An atom hopping through a solid squeezes through a window between host atoms. A computer search for the saddle, the energy top of the easiest path, stops when the remaining force is small but not zero. How small must it be for a hopping rate good to 1% at 1000 K? The curves answer this for a model potential with round parameter values, in classical harmonic rate theory, when only the window opening is wrong.

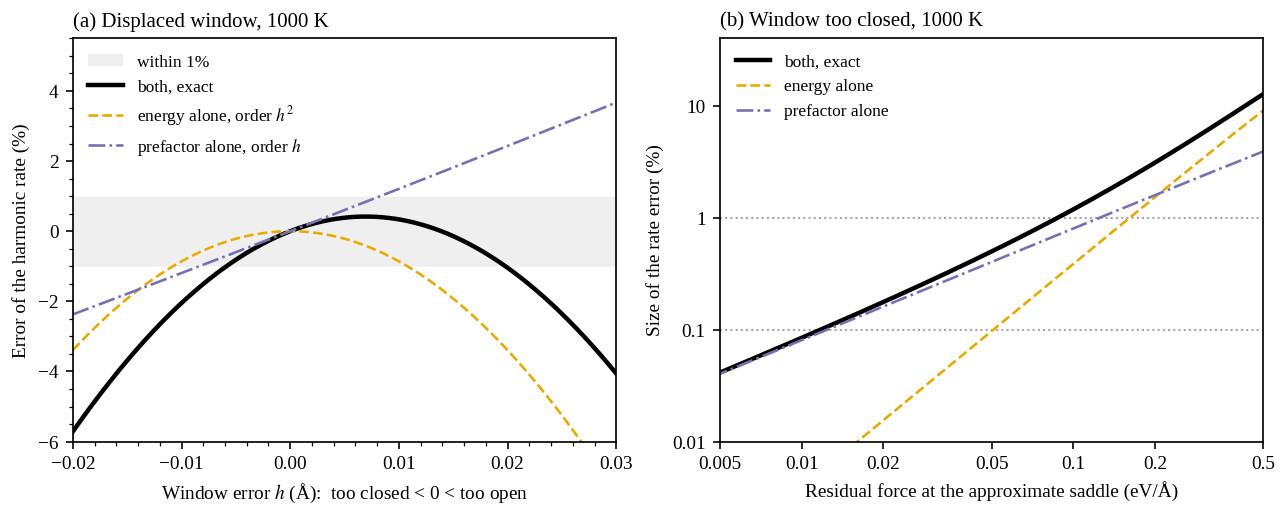

**Start with the rate.** It is $\Gamma=\nu e^{-\Delta E/k_BT}$, where $\Delta E$ is the barrier and the prefactor $\nu$ contains the vibrational frequencies. Let the window be too open by $h$.

**Energy.** At a saddle the slope of the energy is zero, so a small displacement costs only $\tfrac12Hh^2$, with window stiffness $H=14.9$ eV/Å². This lowers the rate for either sign of $h$, which gives the dashed arch in (a).

**Prefactor.** Frequencies come from curvatures, and nothing makes those stationary at a saddle. A wider window repels the atom less, the stable vibrations soften, and $\nu$ rises as $\ln\nu\to\ln\nu+gh$, with $g=1.20$ Å⁻¹. This gives the nearly straight dash-dotted line.

**Together.** To leading order,

$$\delta\ln\Gamma\approx gh-\frac{Hh^2}{2k_BT}.$$

This is a parabola with its top at $h=gk_BT/H$. With $k_BT=0.0862$ eV, that is $1.20\times0.0862/14.9=0.0069$ Å, where the black curve peaks. It returns to zero at twice this distance, where the two errors cancel.

**Which side sets the tolerance?** Follow the black curve out of the grey band in both directions. It allows over three times as much error on the open side as on the closed side, where both terms lower the rate. A search doesn't tell you in advance on which side it will stop, so design for the closed side.

**From distance to force.** Near the saddle the force is about $H|h|$. Multiply the closed-side limit you read in (a) by 14.9 eV/Å². The product should match the force at which the black curve in (b) crosses the upper dotted line. That is the loosest acceptable setting.

**What does tightening buy?** On logarithmic axes a linear error has slope 1 and a quadratic one slope 2. The black curve bends from the first towards the second as the force grows. Going from the upper dotted line to the lower one therefore takes a force reduction between $\sqrt{10}$ and 10; the black curve puts it at seven to eight.

**Choosing.** For a 1% geometry error at 1000 K, 0.05 eV/Å leaves a margin of nearly two. Going much lower hardly improves the absolute rate, because the harmonic approximation itself is off by 3% here. Choose about 0.01 eV/Å if you want to compare harmonic prefactors at the 0.1% level. In another material, redo the estimate with its own $g$ and $H$: a softer window moves further under the same force.